# Hooke's atom: polynomial solutions and the high-density correlation limit

Two electrons in a harmonic trap repel each other through the Coulomb force. The aim is to find trap frequencies at which the ground state is a polynomial times a Gaussian, and then the limit of the correlation energy as the trap becomes stiff. At each **Predict** prompt, write down your answer before reading on.

## Premises and conventions

In atomic units the spin-free Hamiltonian is

$$H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2+\tfrac12\omega^2(r_1^2+r_2^2)+\frac1{r_{12}},\qquad \omega>0 .$$

The state sought is the spin singlet, whose spatial function is symmetric under exchange. Restricted Hartree–Fock (HF) places both electrons in one normalised orbital $\varphi$, and

$$E_{\rm HF}=\min_\varphi\langle\varphi\varphi|H|\varphi\varphi\rangle,\qquad E_{\rm corr}=E-E_{\rm HF}\le 0 .$$

The inequality is the variational principle.

The same $H$ describes two conduction electrons in a parabolic semiconductor quantum dot, modelled with one isotropic parabolic band of mass $m^*m_e$ and relative permittivity $\epsilon_r$. Lengths are then in units of $a_0\epsilon_r/m^*$ and energies in effective hartrees, $E_h m^*/\epsilon_r^2$.

## Step 1: separate the coordinates

Let $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$ and $\mathbf r=\mathbf r_1-\mathbf r_2$.

**Predict.** Which masses appear in the two kinetic terms?

The chain rule gives $\nabla_1=\tfrac12\nabla_R+\nabla_r$ and $\nabla_2=\tfrac12\nabla_R-\nabla_r$. The cross terms cancel in the sum of squares. Also $r_1^2+r_2^2=2R^2+r^2/2$. Hence

$$H=\Big[-\tfrac14\nabla_R^2+\omega^2R^2\Big]+\Big[-\nabla_r^2+\tfrac14\omega^2r^2+\frac1r\Big].$$

The masses are 2 and 1/2. The first bracket is an oscillator of frequency $\omega$, with ground state $e^{-\omega R^2}$ and energy $3\omega/2$. If the second bracket has eigenvalue $\varepsilon$, the total is $E=3\omega/2+\varepsilon$.

## Step 2: turn the relative equation into a recursion

For zero angular momentum, write $\psi(r)=p(r)e^{-\omega r^2/4}$. Differentiation gives

$$\nabla^2\psi=\Big[p''+\frac2r p'-\omega r p'-\tfrac32\omega p+\tfrac14\omega^2r^2p\Big]e^{-\omega r^2/4}.$$

The quadratic potential cancels in the eigenvalue equation, leaving

$$p''+\frac2r p'-\omega r p'-\frac pr+\big(\varepsilon-\tfrac32\omega\big)p=0 .$$

Insert $p=\sum_{k\ge0}a_kr^k$ with $a_0=1$. The coefficient of $r^{-1}$ gives $2a_1=a_0$, so $a_1=1/2$. The coefficient of $r^k$ gives

$$(k+2)(k+3)\,a_{k+2}=a_{k+1}-\big(\varepsilon-\tfrac32\omega-k\omega\big)a_k,\qquad k\ge0 .$$

**Predict.** How many conditions make the series stop at degree $n$?

Two. Suppose $a_n\neq0$ and all later coefficients vanish. The recursion at $k=n$ then requires

$$\varepsilon=\omega\big(n+\tfrac32\big),\qquad\text{so}\qquad E=\omega(n+3).$$

The other condition is $a_{n+1}=0$, which restricts $\omega$. Conversely, these two conditions give $a_{n+2}=0$, and the recursion then makes every later coefficient zero.

**Degree 1.** Here $6a_2=\tfrac12-\omega$. Setting this to zero gives $\omega=1/2$ and $E=2$, with

$$\Psi=\big(1+\tfrac12r_{12}\big)e^{-(r_1^2+r_2^2)/4}.$$

The exponent follows from $\omega R^2+\omega r^2/4=\omega(r_1^2+r_2^2)/2$.

**Degree 2.** Now $6a_2=\tfrac12-2\omega$, and the recursion at $k=1$ gives $12a_3=a_2-\tfrac12\omega$.

**Predict.** Which frequency makes $a_3$ vanish?

The condition is $\tfrac12-2\omega=3\omega$. Therefore $\omega=1/10$, $a_2=1/20$ and $E=5\omega=1/2$:

$$\Psi=\Big(1+\tfrac12r_{12}+\tfrac1{20}r_{12}^2\Big)e^{-(r_1^2+r_2^2)/20}.$$

### Why these are ground states

Both polynomials are positive for $r\ge0$. For a positive relative eigenfunction $\psi$, write a trial function as $\chi=f\psi$. Integration by parts gives

$$\langle\chi|H_{\rm rel}-\varepsilon|\chi\rangle=\int\psi^2|\nabla f|^2\,d^3r\ge0 .$$

No state of the relative Hamiltonian $H_{\rm rel}$ therefore lies below $\varepsilon$. The centre-of-mass factor is also a ground state, and $\Psi$ is symmetric under exchange, as the singlet requires.

## Step 3: expose the small parameter of a stiff trap

Let $\mathbf r_i=\mathbf x_i/\sqrt\omega$.

**Predict.** How do the oscillator and Coulomb terms scale?

The oscillator part scales as $\omega$ and the repulsion as $\sqrt\omega$. Thus

$$H=\omega\Big[H_0+\frac{\lambda}{x_{12}}\Big],\qquad\lambda=\omega^{-1/2},$$

where $H_0$ is the pair of unit-frequency oscillators. The Coulomb term is bounded relative to $H_0$ with relative bound zero, and the ground level of $H_0$ is isolated and nondegenerate. The Kato–Rellich theorem then gives a convergent expansion for small $\lambda$:

$$E=3\omega+e_1\sqrt\omega+e_2+O(\omega^{-1/2}).$$

### A Gaussian average

If a vector has a centred normal distribution with variance $\sigma^2$ per Cartesian component, then

$$\Big\langle\frac1x\Big\rangle=\frac{4\pi}{(2\pi\sigma^2)^{3/2}}\int_0^\infty x\,e^{-x^2/2\sigma^2}dx=\sqrt{\frac2\pi}\,\frac1\sigma .$$

In the ground state of $H_0$ each electron has component variance 1/2. Their difference has variance 1, so $e_1=\sqrt{2/\pi}$.

## Step 4: sum the second-order energy

The scaled relative Hamiltonian is $-\nabla^2+x^2/4$. Its s states are proportional to $L_n^{1/2}(x^2/2)e^{-x^2/4}$ and lie $2n$ above the ground state. The repulsion is spherical, so it couples the ground state to s states alone.

The Laguerre generating function is

$$\sum_{n\ge0}t^nL_n^{1/2}(y)=(1-t)^{-3/2}e^{-ty/(1-t)} .$$

**Predict.** Multiply the normalised ground-state density by this function at $y=x^2/2$. What is the result?

It is another normalised Gaussian, with component variance $1-t$. The Gaussian average therefore gives

$$\sum_{n\ge0}t^n\Big\langle L_n^{1/2}\frac1x\Big\rangle=\sqrt{\frac2\pi}(1-t)^{-1/2}=\sqrt{\frac2\pi}\sum_{n\ge0}b_nt^n,\qquad b_n=\frac1{4^n}\binom{2n}{n}.$$

Coefficients may be compared because Gaussian bounds justify differentiation under the integral near $t=0$. Laguerre orthogonality gives

$$\big\langle(L_n^{1/2})^2\big\rangle=\frac{\Gamma(n+3/2)}{n!\,\Gamma(3/2)}=(2n+1)b_n .$$

The squared matrix element between normalised states is the squared average divided by this norm:

$$V_n^2=\frac2\pi\frac{b_n}{2n+1}.$$

Second-order perturbation theory now gives

$$e_2=-\sum_{n\ge1}\frac{V_n^2}{2n}=-\frac1\pi S(1),\qquad S(q)=\sum_{n\ge1}\frac{b_nq^n}{n(2n+1)} .$$

To sum $S$, use $\frac1{n(2n+1)}=\frac1n-\frac2{2n+1}$. For $0<q<1$, substitute $s=\sqrt{1-t}$ in the first part:

$$\sum_{n\ge1}\frac{b_nq^n}{n}=\int_0^q\frac{(1-t)^{-1/2}-1}{t}dt=\int_{\sqrt{1-q}}^1\frac{2\,ds}{1+s}=2\ln\frac2{1+\sqrt{1-q}} .$$

Integrating the series of $(1-z^2)^{-1/2}$ gives the second part:

$$\sum_{n\ge0}\frac{b_nq^n}{2n+1}=\frac{\arcsin\sqrt q}{\sqrt q}.$$

Together,

$$S(q)=2\ln\frac2{1+\sqrt{1-q}}-2\Big(\frac{\arcsin\sqrt q}{\sqrt q}-1\Big).$$

All terms of the series are positive, so monotone convergence extends the formula to $q=1$. There $S(1)=2\ln2-\pi+2$, and

$$e_2=-\frac2\pi\Big(1-\frac\pi2+\ln2\Big).$$

Its value is −0.0779 hartree. The total energy is therefore

$$E=3\omega+\sqrt{\frac{2\omega}\pi}-\frac2\pi\Big(1-\frac\pi2+\ln2\Big)+O(\omega^{-1/2}).$$

## Step 5: find the Hartree–Fock constant

**Predict.** Is $e_2$ already the limiting correlation energy?

No. The HF orbital also relaxes under the repulsion, and this contributes a constant of its own.

Let $h=-\tfrac12\nabla^2+\tfrac12x^2$, with ground orbital $\varphi_0=\pi^{-3/4}e^{-x^2/2}$. The scaled HF functional is

$$\frac{\mathcal E[\varphi]}\omega=2\langle\varphi|h|\varphi\rangle+\lambda J[\varphi],\qquad J[\varphi]=\iint\frac{|\varphi(\mathbf x)|^2|\varphi(\mathbf y)|^2}{|\mathbf x-\mathbf y|}d^3x\,d^3y .$$

Replacing $\varphi$ by $|\varphi|$ does not raise it, so take a real minimiser and write

$$\varphi=\frac{\varphi_0+\eta}{\sqrt{1+\|\eta\|^2}},\qquad\langle\varphi_0|\eta\rangle=0 .$$

Comparison with $\varphi_0$, together with $J\ge0$, gives $2\langle h\rangle-3\le\lambda e_1$. Hence $\eta\to0$ in the energy norm defined by $Q=\langle\eta|h-\tfrac32|\eta\rangle$.

The Coulomb form is bounded in this norm. The same comparison then gives, for small $\lambda$, $Q\le C\lambda(\sqrt Q+Q)$ with a constant $C$, and therefore $\sqrt Q=O(\lambda)$. With $v(\mathbf x)=\int\varphi_0(\mathbf y)^2/|\mathbf x-\mathbf y|\,d^3y$, the expansion is

$$\frac{\mathcal E}\omega=3+\lambda e_1+2Q+4\lambda\langle\eta|v|\varphi_0\rangle+O(\lambda^3).$$

The factor 4 arises because $J$ contains $\varphi$ four times.

Since $v$ is spherical, the minimising $\eta$ at this order contains s orbitals alone. These have excitation energies $2k$. With coefficients $c_k$ and matrix elements $v_k=\langle k|v|\varphi_0\rangle$, each $k$ contributes

$$4kc_k^2+4\lambda c_kv_k .$$

The minimum is at $c_k=-\lambda v_k/(2k)$, with value $-\lambda^2v_k^2/k$. The HF constant is thus $e_2^{\rm HF}=-\sum_{k\ge1}v_k^2/k$.

**Predict.** Use the generating function again, now on one electron. What is the variance of the relative vector?

The s orbitals are proportional to $L_k^{1/2}(x^2)\varphi_0$. The generating function changes one electron's component variance from $1/2$ to $(1-t)/2$, while the other keeps $1/2$. The relative variance is $1-t/2$, so

$$\sum_{k\ge0}t^k\langle L_k^{1/2}v\rangle=\sqrt{\frac2\pi}\Big(1-\frac t2\Big)^{-1/2}.$$

The average for index $k$ is $\sqrt{2/\pi}\,b_k2^{-k}$. The norm is again $(2k+1)b_k$, hence

$$v_k^2=\frac2\pi\frac{b_k4^{-k}}{2k+1},\qquad e_2^{\rm HF}=-\frac2\pi S\big(\tfrac14\big).$$

At $q=1/4$, $\sqrt{1-q}=\sqrt3/2$ and $\arcsin\sqrt q=\pi/6$. Therefore

$$e_2^{\rm HF}=-\frac4\pi\Big(1-\frac\pi3+\ln\frac4{2+\sqrt3}\Big),$$

which equals −0.0282 hartree.

## Step 6: subtract

**Predict.** What happens to the terms proportional to $\omega$ and $\sqrt\omega$?

They are the same in $E$ and $E_{\rm HF}$, so they cancel. The constants remain:

$$\boxed{\lim_{\omega\to\infty}E_{\rm corr}=e_2-e_2^{\rm HF}=-\frac1\pi\Big[4\ln(2+\sqrt3)-6\ln2+\frac\pi3-2\Big]}$$

This limit is −0.0497 hartree.

## Numerical illustration: $\omega=1/10$, $E=1/2$

The degree-2 solution gives $E=1/2$. The first three terms of the stiff-trap expansion sum to 0.474 at this frequency. The exact energy is higher by 0.0256.

The stiff-trap expansion, cut after two and after three terms, is compared with the exact energies of the polynomial solutions at $\omega=1/10$ and $\omega=1/2$, all divided by $\omega$. Both exact values lie between the two curves and closer to the three-term one. Their distance from that curve is smaller at the stiffer trap.

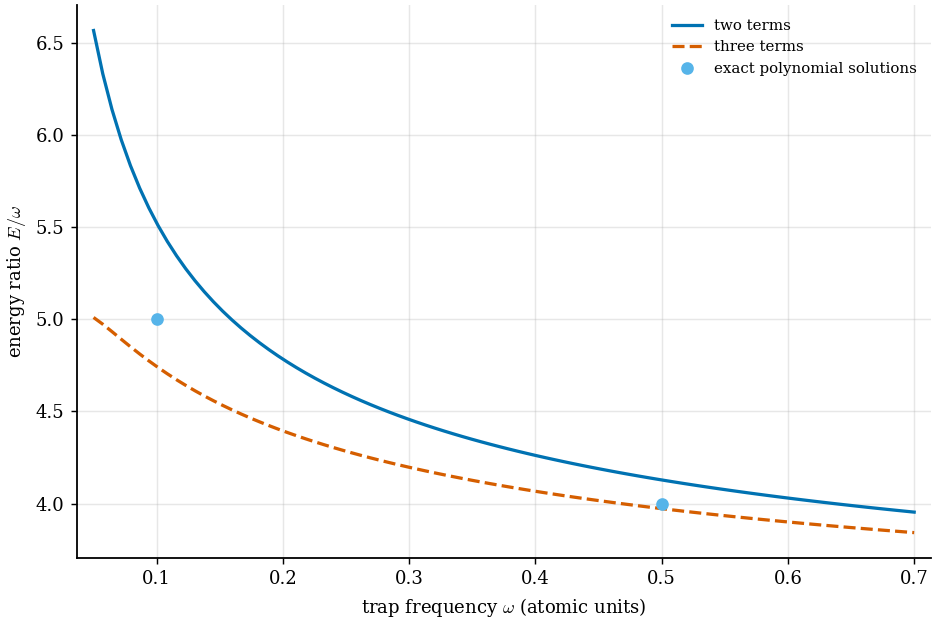

To find the correlation energy, enclose $E_{\rm HF}$ between two bounds.

**Upper bound.** Use a normalised Gaussian orbital proportional to $e^{-\beta r^2/2}$. Its component variance is $1/(2\beta)$, which gives

$$E_G(\beta)=\frac32\Big(\beta+\frac{\omega^2}\beta\Big)+\sqrt{\frac{2\beta}\pi}\ge E_{\rm HF}.$$

Minimisation gives $\beta=$ 0.0707 and $E_G=$ 0.5304.

**Predict.** Can this Gaussian also supply a lower bound?

It can, because the Coulomb self-energy of any charge difference is non-negative. Let $m$ be the Gaussian density, $n=|\varphi|^2$ the density of any orbital, and $D(f,g)$ the Coulomb integral of densities $f$ and $g$. From $D(n-m,n-m)\ge0$ follows

$$D(n,n)\ge2D(n,m)-D(m,m).$$

The potential of $m$ is $\operatorname{erf}(\sqrt\beta\,r)/r$, and $D(m,m)=\sqrt{2\beta/\pi}$. Hence

$$E_{\rm HF}\ge E_L=2\varepsilon_m-\sqrt{\frac{2\beta}\pi},$$

where $\varepsilon_m$ is the lowest eigenvalue of

$$-\tfrac12u''+\Big[\tfrac12\omega^2r^2+\frac{\operatorname{erf}(\sqrt\beta\,r)}r\Big]u=\varepsilon_mu,\qquad u(0)=0 .$$

For the numerical solution, set $u(L)=0$ and expand $u$ in the sines $\sin(k\pi r/L)$, $k=1,\dots,N$. The kinetic matrix is diagonal, with entries $(k\pi/L)^2/2$. Potential integrals are evaluated by the trapezoidal rule at $r_j=jL/(N+1)$. With assumed numerical parameters $L=$ 30 and $N=$ 30, the result is $\varepsilon_m=$ 0.3705. A second choice, $L=$ 28 and $N=$ 24, agrees within a relative difference of one part in a million.

Thus $E_L=$ 0.5289, and subtraction from $E=1/2$ gives the numerical bracket

| Quantity | Lower end | Upper end |
|---|---:|---:|
| $E_{\rm HF}$ (hartree) | 0.5289 | 0.5304 |
| $E_{\rm corr}$ (hartree) | -0.0304 | -0.0289 |

For the quantum-dot model, take an assumed $m^*=$ 0.2 and an assumed $\epsilon_r=$ 10. The effective hartree is 54.4 meV. The total energy is then 27.2 meV, and the correlation energy lies between −1.65 meV and −1.57 meV. Throughout the bracket, its magnitude is smaller than that of the stiff-trap limit in the same units.